\textbf{Lecturer.} Take $N$ spins $\tfrac12$, with $N$ even and at least 4, total spin $\mathbf S$ and $S_\pm=\sum_j\sigma_j^\pm$, where $\sigma_j^\pm$ raises or lowers spin $j$. With $\hbar=1$ the density matrix obeys
\begin{equation}
\dot\rho=\mathcal L\rho=-i[H,\rho]+\sum_k\mathcal D[L_k]\rho,\qquad
\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}.
\end{equation}
Our model has $H=0$ and two collective jumps, $\sqrt{\Gamma(\nu+1)}\,S_-$ and $\sqrt{\Gamma\nu}\,S_+$, with rate $\Gamma>0$ and bath occupation $\nu\ge0$. Let $Q=\langle S_z\rangle+N/2$ count the up spins. The reference run starts with all spins up at $\nu=0$, and numbers refer to $N=4$. How does the final state respond if we flip one spin beforehand, warm the bath, add a drive, or give each spin its own decay channel?

\textbf{Student.} Why should the preparation matter? Damping ought to erase it.

\textbf{Lecturer.} Part of it is protected by a \emph{strong symmetry}, a unitary $U$ that commutes with $H$ and every $L_k$. Let $U$ have $n$ distinct eigenvalues $u_a$ with projectors $P_a$. Being unitary, it also commutes with $L_k^\dagger$, so the projectors pass through every operator in $\mathcal L$:
\begin{equation}
\mathcal L(P_a\rho P_b)=P_a(\mathcal L\rho)P_b .
\end{equation}
That gives $n^2$ invariant blocks. Setting $b=a$ and taking the trace shows that each weight $p_a=\mathrm{Tr}(P_a\rho)$ is conserved, because $\mathcal L$ produces traceless operators. In finite dimension, the long-time average of a state started in a diagonal block is a steady state in that block. There are therefore at least $n$ linearly independent steady states.

\textbf{Student.} Then rotations about $z$ should conserve $Q$. Our equation is invariant under them, yet the spins decay.

\textbf{Lecturer.} That is a \emph{weak symmetry}: $\mathcal L(U\rho U^\dagger)=U(\mathcal L\rho)U^\dagger$, with no demand on the individual $L_k$. The map $\rho\mapsto U\rho U^\dagger$ multiplies $P_a\rho P_b$ by $u_a/u_b$, so these ratios label the invariant blocks. All diagonal pieces share the ratio 1 and may exchange probability, so nothing beyond the trace need be conserved. Still, if $\rho_{\rm ss}$ is steady, so is $U\rho_{\rm ss}U^\dagger$, and a unique steady state must obey
\begin{equation}\label{eq:weak}
U\rho_{\rm ss}U^\dagger=\rho_{\rm ss}.
\end{equation}

Here $V=e^{i\varphi S_z}$ multiplies $S_\pm$ by phases that cancel in $\mathcal D$. It is weak, and for generic $\varphi$ its blocks are labelled by $m-m'$, the difference of the $S_z$ eigenvalues of ket and bra. By contrast $U=e^{i\mathbf S^2}$ is strong, since $\mathbf S^2$ commutes with $S_\pm$. Its eigenvalues $e^{iS(S+1)}$, $S=0,\dots,N/2$, are distinct because $\pi$ is irrational. Four spins thus have nine blocks and three conserved weights $p_S$.

\textbf{Student.} Weights alone do not give me $Q$.

\textbf{Lecturer.} Each multiplet of spin $S$ is a ladder with rungs $k=m+S=0,\dots,2S$. Collective operators act alike on all copies of a ladder, so we sum over the copies. The populations obey closed rate equations: the step $m\to m-1$ has rate $\Gamma(\nu+1)(S+m)(S-m+1)$, and its reverse has $\nu$ in place of $\nu+1$. They relax to a distribution proportional to $x^k$, with $x=\nu/(\nu+1)$. The final excitation is then
\begin{equation}\label{eq:Q}
Q_\infty=\sum_S p_SQ_S,\qquad Q_S=\frac N2-S+q_S,
\end{equation}
where the mean rung is
\begin{equation}\label{eq:rung}
q_S=\frac{\sum_{k=0}^{2S}kx^k}{\sum_{k=0}^{2S}x^k}
=\nu-\frac{(2S+1)x^{2S+1}}{1-x^{2S+1}} .
\end{equation}
The reference run has $p_{N/2}=1$ and $q_S=0$, so it ends at $Q_\infty=0$.

\medskip
\textbf{Student.} First change: flip one spin down at the start. With less excitation put in, surely no more is left at the end.

\textbf{Lecturer.} I predict more, by less than one quantum. The flipped state has $m=N/2-1$, so it is shared between $S=N/2$ and $S=N/2-1$. The bottom rung of the shorter ladder holds one excitation, and the weight on that ladder cannot leave.

For the size, the overlap of the flipped state with the fully symmetric state of the same $m$ is $1/\sqrt N$. Hence $p_{N/2}=1/N$, $p_{N/2-1}=1-1/N$, and Eq.~\eqref{eq:Q} gives
\begin{equation}
\Delta Q_\infty=1-\frac1N=0.750.
\end{equation}

\medskip
\textbf{Student.} Second change: warm the bath. Now $N$ spins should absorb in proportion to $N$.

\textbf{Lecturer.} The conserved weights prevent that. Warming moves population up each ladder, into a geometric distribution cut off at $k=2S$. Without the cutoff its mean would be $\nu$. So $Q_\infty$ rises, but by less than $\nu$, whatever $N$ is.

For an assumed occupation $\nu=0.5$, Eq.~\eqref{eq:rung} gives a rise of 0.479 for the all-up preparation. The flipped preparation lies mostly on the shorter ladder and gains less, 0.408, ending at $Q_\infty=1.158$.

\medskip
\textbf{Student.} Third change: return to $\nu=0$, keep the flipped preparation, and add $H=\Omega S_x$ with $\Omega>0$. A drive must free the trapped weight.

\textbf{Lecturer.} It commutes with $\mathbf S^2$, so no $p_S$ changes. What it breaks is the weak symmetry $V$. Without the drive the state stays in the block $m-m'=0$, where $\langle S_y\rangle=0$. With it, a spin on the bottom rung feels a torque that raises $\langle S_y\rangle$ at the rate $-\Omega\langle S_z\rangle=\Omega S$. The coherence between the two lowest rungs decays at the rate $\Gamma S$. Balancing the two, I predict $\langle S_y\rangle=+r$ to first order in $r=\Omega/\Gamma$, for every $S>0$.

\textbf{Student.} That leaves the effect of a finite drive open.

\textbf{Lecturer.} Then put $A=S_-+ir$. Expanding the dissipator gives $\mathcal L=\Gamma\mathcal D[A]$. On one ladder $A$ is triangular with diagonal entries $ir$, hence invertible, and
\begin{equation}
\rho_S=\frac{(A^\dagger A)^{-1}}{Z_S},\qquad Z_S=\mathrm{Tr}\,(A^\dagger A)^{-1},
\end{equation}
is steady, since $A\rho_SA^\dagger$ and $\tfrac12\{A^\dagger A,\rho_S\}$ both equal the identity divided by $Z_S$.

Now use Frigerio's theorem: in finite dimension, a full-rank steady state is unique and attracts every state if each operator commuting with all jumps and their adjoints is a multiple of the identity. A ladder is irreducible under $S_\pm$, so the theorem applies within it. From $\langle A\rangle=\mathrm{Tr}\,(A^\dagger)^{-1}/Z_S=i(2S+1)/(rZ_S)$ and $S_-=S_x-iS_y$ we get
\begin{equation}
\langle S_y\rangle_\infty=\sum_Sp_S\left(r-\frac{2S+1}{rZ_S}\right).
\end{equation}
For an assumed $r=0.5$ this is $0.486$, positive as predicted and below the first-order value.

\medskip
\textbf{Student.} Last change: remove the drive and add local jumps $\sqrt{\gamma(\nu+1)}\,\sigma_j^-$ and $\sqrt{\gamma\nu}\,\sigma_j^+$ on every spin. For $\gamma\ll\Gamma$ the effect must be small.

\textbf{Lecturer.} At fixed time it vanishes as $\gamma\to0$. But $\sigma_j^-$ does not commute with $\mathbf S^2$, so the weights are released, and at $\nu=0$ the flipped preparation should lose its trapped excitation. Indeed, every jump then removes one quantum, so
\begin{equation}
\dot Q=-\Gamma\langle S_+S_-\rangle-\gamma Q\le-\gamma Q .
\end{equation}
Thus $Q_\infty$ falls by the full 0.750 for every $\gamma>0$. The limits $\gamma\to0$ and $t\to\infty$ do not commute.

\textbf{Student.} So local jumps lower $Q_\infty$ in the warm bath too?

\textbf{Lecturer.} That depends on the preparation. At $\nu=0.5$ the ladder means are $Q_2=0.479$, $Q_1=1.385$ and $Q_0=2.000$. The all-up run occupies the ladder with the lowest mean, so redistributing its weight must raise $Q_\infty$. The flipped run can move weight either way, and we must calculate. In the basis (up, down), consider
\begin{equation}\label{eq:product}
\rho_{\rm ss}=\bigotimes_{j=1}^N\frac{1}{1+x}\begin{pmatrix}x&0\\0&1\end{pmatrix}.
\end{equation}
Each local pair of jumps leaves it steady by detailed balance. So does the collective pair, because it is proportional to $x^k$ on every ladder. For $\nu>0$ it has full rank, and the $\sigma_j^\pm$ generate all operators, so Frigerio's theorem makes it the final state of every run:
\begin{equation}
Q_\infty=\frac{Nx}{1+x}=\frac{N\nu}{2\nu+1}=1.000.
\end{equation}
The all-up result rises by 0.521, while the flipped result falls by 0.158, both independently of $\gamma>0$.

Adding local jumps replaces the weighted ladder means of Eq.~\eqref{eq:Q} by the single value $N\nu/(2\nu+1)$, and the plot follows this change against $\nu$ for $N=4$ and no drive. With collective jumps alone the two preparations end on separate curves, which start 0.750 apart at $\nu=0$. For any $\gamma>0$ both end on the curve between them, so in the warm bath the all-up result rises, while the flipped result falls by an amount that shrinks as $\nu$ grows.

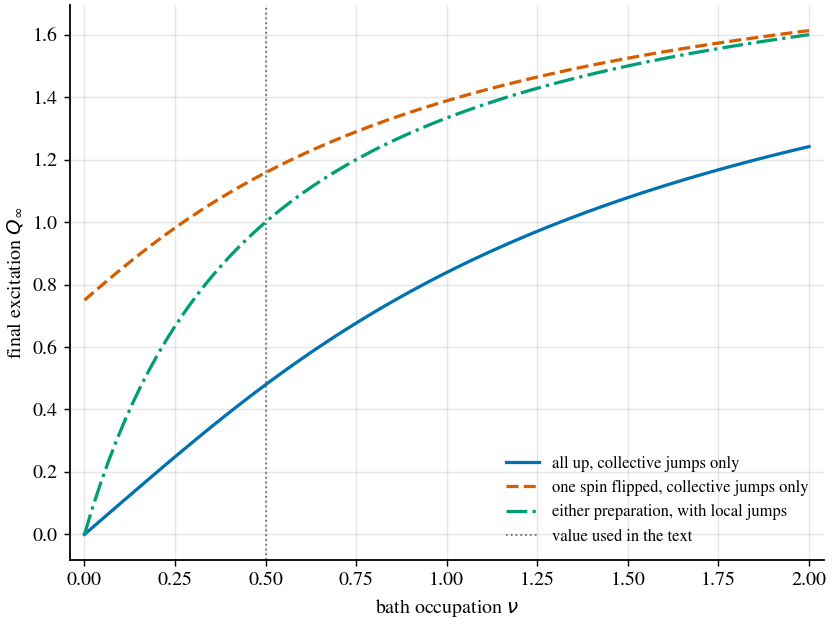

\textbf{Student.} Yet the spins are still equivalent. Does that symmetry protect nothing?

\textbf{Lecturer.} Exchanging two spins commutes with $S_\pm$, so it was strong. Now it permutes the local jumps and is weak, like $V$. The unique state \eqref{eq:product} is invariant under both, as Eq.~\eqref{eq:weak} requires. But a conserved observable must have the same expectation in every initial state as in $\rho_{\rm ss}$, which makes it a multiple of the identity. Both symmetries constrain the final state, and neither preserves any record of the flipped spin.